\section*{Question}

I want $g/2$ of a free electron from its spin and cyclotron frequencies, read in a uniform magnetic field inside a metal cavity. The cyclotron frequency lies midway between two cavity modes, and both modes couple to the cyclotron motion. Do the two frequency shifts cancel at the midpoint? How fast does the electron still radiate there? And what must I add to the $g/2$ that I compute from the readings?

For numbers, please use a model cavity with these assumed parameters: modes at 148 GHz and 152 GHz, a quality factor of 5000 for each, and coupling volumes of 0.10 cm$^3$ for the lower mode and 0.15 cm$^3$ for the upper one. By coupling volume I mean $1/u^2$, where $u$ is the size of the normalised transverse mode field at the electron.

\section*{Answer}

The two shifts have opposite signs, and what survives at the midpoint comes from two sources: unequal couplings, and a remainder that is present for equal couplings too. The two emission rates add. The six problems below build this up.

\textbf{Conventions.} SI units; the electron has charge $-e$ with $e>0$ and mass $m$; the field $\mathbf B$ points along $+z$; $\omega_c=eB/m$ is the cyclotron frequency without the cavity coupling. Oscillating quantities vary as $e^{-i\omega t}$, so a negative imaginary part of $\omega$ means decay. ``Transverse'' field at the electron means perpendicular to $\mathbf B$.

\textbf{Premises.} The motion is non-relativistic and confined to the plane perpendicular to $\mathbf B$, with an orbit small enough that the mode field is uniform across it. The trapping potential and the electrostatic image charges are left out, as are all modes except those named.

\subsection*{Problem 1: one mode and one electron}

\textit{Write the coupled linear equations for the cyclotron motion and one cavity mode of frequency $\omega_M$ and quality $Q$.}

\textbf{Solution.} In Coulomb gauge, write the vector potential of the mode as $\mathbf A(\mathbf r,t)=a(t)\,\mathbf u(\mathbf r)$. The real mode function satisfies
\begin{equation}
\nabla^2\mathbf u=-\frac{\omega_M^2}{c^2}\,\mathbf u,\qquad \nabla\cdot\mathbf u=0,\qquad \int \mathbf u^2\,d^3r=1 ,
\end{equation}
and its tangential part vanishes on the walls. Insert this into the wave equation $\nabla^2\mathbf A-\ddot{\mathbf A}/c^2=-\mu_0\mathbf J_T$, multiply by $\mathbf u$ and integrate. The electron current is $-e\mathbf v$ at the position of the electron, and its longitudinal part drops out of the projection on $\mathbf u$. Let the $x$ axis point along the transverse part of $\mathbf u$ at the electron, whose size is $u$. With a loss term that makes the free mode energy decay at the rate $\omega_M/Q$ for weak damping,
\begin{equation}
\ddot a+\frac{\omega_M}{Q}\,\dot a+\omega_M^2a=-\frac{eu}{\varepsilon_0}\,v_x .
\label{eq:mode}
\end{equation}
The mode acts back through its electric field $E_x=-u\dot a$. The magnetic force of the mode is a product of two small amplitudes and is absent from the linear equations. Newton's law with the force $-e(\mathbf E+\mathbf v\times\mathbf B)$ gives
\begin{equation}
\dot v_x=-\omega_c v_y+\frac{eu}{m}\,\dot a,\qquad \dot v_y=\omega_c v_x .
\label{eq:electron}
\end{equation}

These equations also hold in the quantised theory for expectation values. The Hamiltonian of the electron and the mode is quadratic in the canonical variables, so the Heisenberg equations are linear and have the same form, and the noise that accompanies the loss is taken to have zero mean.

\subsection*{Problem 2: the complex frequency shift}

\textit{Find the cyclotron frequency to first order in the coupling.}

\textbf{Solution.} With the time factor $e^{-i\omega t}$, equation \eqref{eq:mode} gives
\begin{equation}
a=\frac{eu}{\varepsilon_0}\,\frac{v_x}{\omega^2-\omega_M^2+i\omega\omega_M/Q} .
\label{eq:a}
\end{equation}
The second equation in \eqref{eq:electron} gives $v_y=i\omega_cv_x/\omega$. Put this into the first and multiply by $i\omega$:
\begin{equation}
(\omega^2-\omega_c^2)\,v_x=\omega^2\,\frac{eu}{m}\,a .
\label{eq:vx}
\end{equation}
Eliminating $a$ leaves the secular equation
\begin{equation}
(\omega^2-\omega_c^2)\left(\omega^2-\omega_M^2+\frac{i\omega\omega_M}{Q}\right)=\lambda^2\omega^2,
\qquad \lambda^2=\frac{e^2u^2}{\varepsilon_0 m}.
\label{eq:secular}
\end{equation}
Since $u^2$ is an inverse volume, $\lambda$ is a frequency. Now set $\omega=\omega_c+\Delta\omega-i\gamma/2$. To first order in $\lambda^2$ the first bracket is $2\omega_c(\Delta\omega-i\gamma/2)$, and every other $\omega$ may be replaced by $\omega_c$:
\begin{equation}
\Delta\omega-\frac{i\gamma}{2}=\frac{\lambda^2\,\omega_c}{2\left(\omega_c^2-\omega_M^2+i\omega_c\omega_M/Q\right)} .
\label{eq:shift}
\end{equation}
The velocity amplitude decays as $e^{-\gamma t/2}$, so $\gamma$ is the decay rate of the kinetic energy.

\subsection*{Problem 3: emission in the cavity and in free space}

\textit{Separate shift and damping, confirm the damping by an energy balance, and recover the free-space rate from a dense set of modes.}

\textbf{Solution.} Multiply numerator and denominator of \eqref{eq:shift} by the complex conjugate of the bracket:
\begin{equation}
\Delta\omega=\frac{\lambda^2\omega_c(\omega_c^2-\omega_M^2)}{2N},\qquad
\gamma=\frac{\lambda^2\omega_c^2\,\omega_M/Q}{N},
\label{eq:parts}
\end{equation}
\begin{equation}
N=(\omega_c^2-\omega_M^2)^2+\frac{\omega_c^2\omega_M^2}{Q^2}.
\end{equation}
A mode below the cyclotron frequency pushes it up, and a mode above pushes it down. The rate $\gamma$ is positive on both sides. At $\omega_c=\omega_M$ the shift vanishes and $\gamma=\lambda^2Q/\omega_M$.

\textit{Energy balance.} The mode energy is $\tfrac12\varepsilon_0(\dot a^2+\omega_M^2a^2)$, and the loss term removes power $\varepsilon_0(\omega_M/Q)\dot a^2$. For circular motion at speed $v$, equation \eqref{eq:a} gives the mean square $\overline{\dot a^2}=\omega_c^2e^2u^2v^2/(2\varepsilon_0^2N)$. Dividing the mean lost power by the kinetic energy $mv^2/2$ returns the rate in \eqref{eq:parts}.

\textit{Free space.} Take a cavity of large volume $V$ with mode density $V\omega_M^2/(\pi^2c^3)$ and the same loss width $\Gamma=\omega_M/Q$ for all modes. Averaged over positions and orientations, the squared mode field is $1/V$, and two thirds of it are transverse to $\mathbf B$, so the mean of $u^2$ is $\frac{2}{3}\,\frac{1}{V}$. The sum over modes needs the integral
\begin{equation}
\int_0^\infty\frac{x^2\,dx}{(\omega_c^2-x^2)^2+\omega_c^2\Gamma^2}
=\frac{\pi}{2\omega_c\Gamma}\,\mathrm{Re}\sqrt{\omega_c^2+i\omega_c\Gamma}.
\end{equation}
Let $V\to\infty$ first, so that the modes become dense, and then $\Gamma\to0$. The root tends to $\omega_c$, and
\begin{equation}
\gamma_0=\frac{2}{3}\,\frac{1}{V}\,\frac{e^2}{\varepsilon_0m}\;\omega_c^2\Gamma\;\frac{V}{\pi^2c^3}\;\frac{\pi}{2\Gamma}
=\frac{e^2\omega_c^2}{3\pi\varepsilon_0mc^3}.
\label{eq:free}
\end{equation}
This is the Larmor power $e^2\omega_c^2v^2/(6\pi\varepsilon_0c^3)$ divided by $mv^2/2$. It is also the spontaneous rate from the first excited cyclotron level to the ground level: the golden rule in the dipole approximation gives $e^2\omega_c^3|\langle0|\boldsymbol\rho|1\rangle|^2/(3\pi\varepsilon_0\hbar c^3)$, with $|\langle0|\boldsymbol\rho|1\rangle|^2=\hbar/(m\omega_c)$ for the orbit coordinate $\boldsymbol\rho$.

The cavity rate therefore replaces $\gamma_0$ and is not added to it. Emission is inhibited when the sum of the mode contributions is below $\gamma_0$.

\subsection*{Problem 4: what the shift does to $g/2$}

\textit{The spin frequency is $\omega_s=g\omega_c/2$. Find the correction to $g/2$ when the cavity shifts the cyclotron frequency.}

\textbf{Solution.} The coupling of the spin to the mode is left out as a further premise, so $\omega_s$ keeps its value. The readings are the shifted cyclotron frequency $\omega_c'=\omega_c+\Delta\omega$ and the anomaly frequency $\omega_a'=\omega_s-\omega_c'$, which moves by $-\Delta\omega$. From the readings one computes
\begin{equation}
\left(\frac g2\right)_{\rm read}=1+\frac{\omega_a'}{\omega_c'}=\frac{\omega_s}{\omega_c'} .
\end{equation}
The value sought is $\omega_s/\omega_c=(\omega_s/\omega_c')(1+\Delta\omega/\omega_c)$. The amount to be \emph{added} to the computed value is
\begin{equation}
\Delta\!\left(\frac g2\right)=\left(1+\frac{\nu_a}{\nu_c}\right)\frac{\Delta\omega}{\omega_c},
\label{eq:g}
\end{equation}
where $\nu_a/\nu_c=\omega_a'/\omega_c'$ is the ratio of the readings. An upward cyclotron shift makes the computed $g/2$ too small, and the correction is then positive.

The 1 in the bracket comes from the shift of the anomaly frequency. Had one held $\omega_a$ fixed in place of $\omega_s$, the factor would have been $\nu_a/\nu_c$ alone.

\subsection*{Problem 5: midway between two modes}

\textit{Let the modes lie at $\omega_1=\omega_c-\delta$ and $\omega_2=\omega_c+\delta$, with couplings $\lambda_1$ and $\lambda_2$. Find shift and damping.}

\textbf{Solution.} Each mode amplitude follows from its own equation \eqref{eq:mode}, and the forces of the two modes on the electron add. The first-order frequency change is linear in that force, so the contributions \eqref{eq:shift} add, whatever the directions of the two transverse fields. The detunings are
\begin{equation}
\omega_c^2-\omega_1^2=\delta(2\omega_c-\delta),\qquad
\omega_c^2-\omega_2^2=-\delta(2\omega_c+\delta).
\end{equation}
For losses small enough that $\omega_c\omega_j/Q_j\ll|\omega_c^2-\omega_j^2|$, the shift becomes
\begin{equation}
\Delta\omega=\frac{\omega_c}{2\delta}\left[\frac{\lambda_1^2}{2\omega_c-\delta}-\frac{\lambda_2^2}{2\omega_c+\delta}\right]
=\frac{\omega_c\left[2\omega_c(\lambda_1^2-\lambda_2^2)+\delta(\lambda_1^2+\lambda_2^2)\right]}{2\delta\,(4\omega_c^2-\delta^2)} .
\label{eq:mid}
\end{equation}
For equal couplings $\lambda_1=\lambda_2=\lambda$ this reduces to
\begin{equation}
\Delta\omega=\frac{\lambda^2\omega_c}{4\omega_c^2-\delta^2},
\label{eq:equal}
\end{equation}
which is the fraction $2\delta/(2\omega_c+\delta)$ of the shift by the lower mode alone. So the midpoint does not null the shift even then, because the detunings enter through squared frequencies. The damping has no such cancellation:
\begin{equation}
\gamma=\frac{\omega_c^2}{\delta^2}\left[\frac{\lambda_1^2\,\omega_1/Q_1}{(2\omega_c-\delta)^2}+\frac{\lambda_2^2\,\omega_2/Q_2}{(2\omega_c+\delta)^2}\right].
\end{equation}

The frequency $\omega_0$ at which the shift does vanish follows from $\lambda_1^2/(\omega_0^2-\omega_1^2)=\lambda_2^2/(\omega_2^2-\omega_0^2)$, again for small losses:
\begin{equation}
\omega_0^2=\frac{\lambda_1^2\omega_2^2+\lambda_2^2\omega_1^2}{\lambda_1^2+\lambda_2^2}.
\label{eq:null}
\end{equation}
The null lies closer to the mode with the weaker coupling when the couplings differ enough to outweigh the small offset at equal coupling.

\subsection*{Problem 6: your cavity}

\textit{Evaluate the shift, the emission rate and the correction to $g/2$ for the model cavity of the question.}

\textbf{Solution.} The midpoint is $\omega_c/2\pi=$ 150 GHz, with $\delta/2\pi=$ 2.00 GHz. The coupling volumes give $\lambda_1=$ 1.78 × 10⁵ s$^{-1}$ and $\lambda_2=$ 1.46 × 10⁵ s$^{-1}$. Equation \eqref{eq:parts}, with the losses kept, then yields:

\begin{itemize}
\item shift by the lower mode: 0.637 s$^{-1}$;
\item shift by the upper mode: −0.419 s$^{-1}$;
\item total shift $\Delta\omega$: 0.218 s$^{-1}$, or $\Delta\omega/\omega_c=$ 2.31 × 10⁻¹³.
\end{itemize}

If both modes had the coupling $\lambda_1$, equation \eqref{eq:equal} would leave 0.00844 s$^{-1}$. Most of the shift in this model thus comes from the unequal couplings.

\textit{Emission.} The two modes together give $\gamma=$ 0.0158 s$^{-1}$, an energy decay time of 63.2 s. Equation \eqref{eq:free} gives $\gamma_0=$ 11.1 s$^{-1}$ at the same frequency, a decay time of 0.0898 s. In the two-mode model the emission is inhibited by a factor of 703. With the cyclotron frequency tuned onto the lower mode instead, that mode alone would give $\lambda_1^2Q/\omega_1=$ 171 s$^{-1}$, which exceeds the free-space rate.

\textit{Correction.} For the ratio of the readings, insert the one-loop (Schwinger) value $\nu_a/\nu_c=\alpha/2\pi=$ 0.00116. Equation \eqref{eq:g} gives
\begin{equation}
\Delta\!\left(\frac g2\right)=\left(1+\frac{\alpha}{2\pi}\right)\frac{\Delta\omega}{\omega_c},
\end{equation}
which is 2.32 × 10⁻¹³, to be added to the $g/2$ computed from the readings.

\textit{Where the shift vanishes.} Equation \eqref{eq:null} puts the null at 150.41 GHz, which is 0.413 GHz above the midpoint. Raising the magnetic field until the cyclotron frequency reaches this value removes the two-mode shift in the small-loss limit, and with it the correction \eqref{eq:g}.

Equation \eqref{eq:null}, the condition for a vanishing shift, is illustrated by the shifts from equation \eqref{eq:parts}, plotted with the losses kept against the cyclotron frequency. The modes are held at 148 GHz and 152 GHz, with $Q=$ 5000 for each and coupling volumes of 0.10 cm$^3$ and 0.15 cm$^3$. As the frequency rises, the upward shift by the lower mode weakens and the downward shift by the upper mode grows, so the total is still positive at the midpoint and crosses zero only above it.

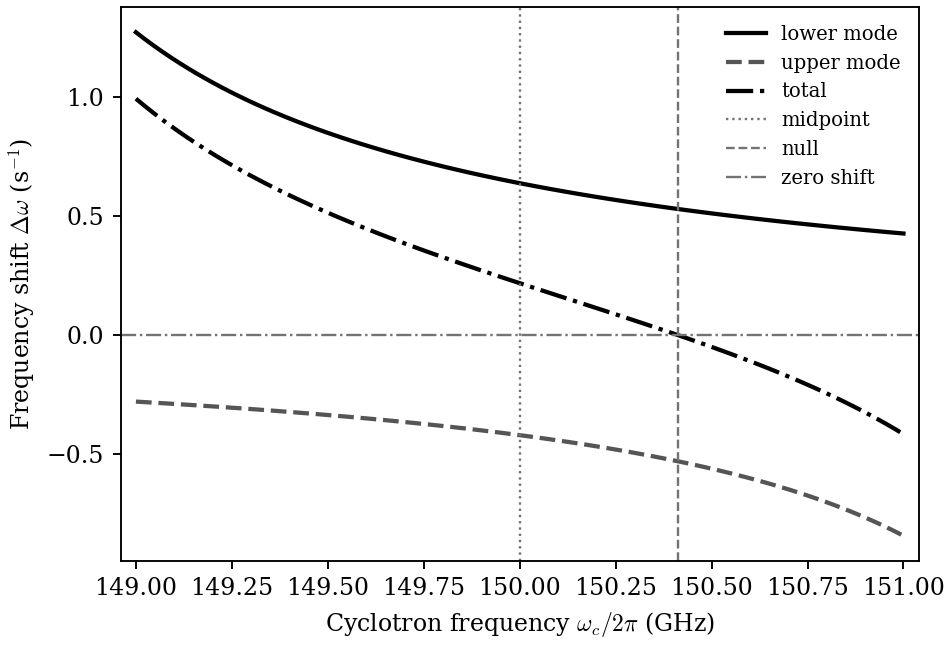

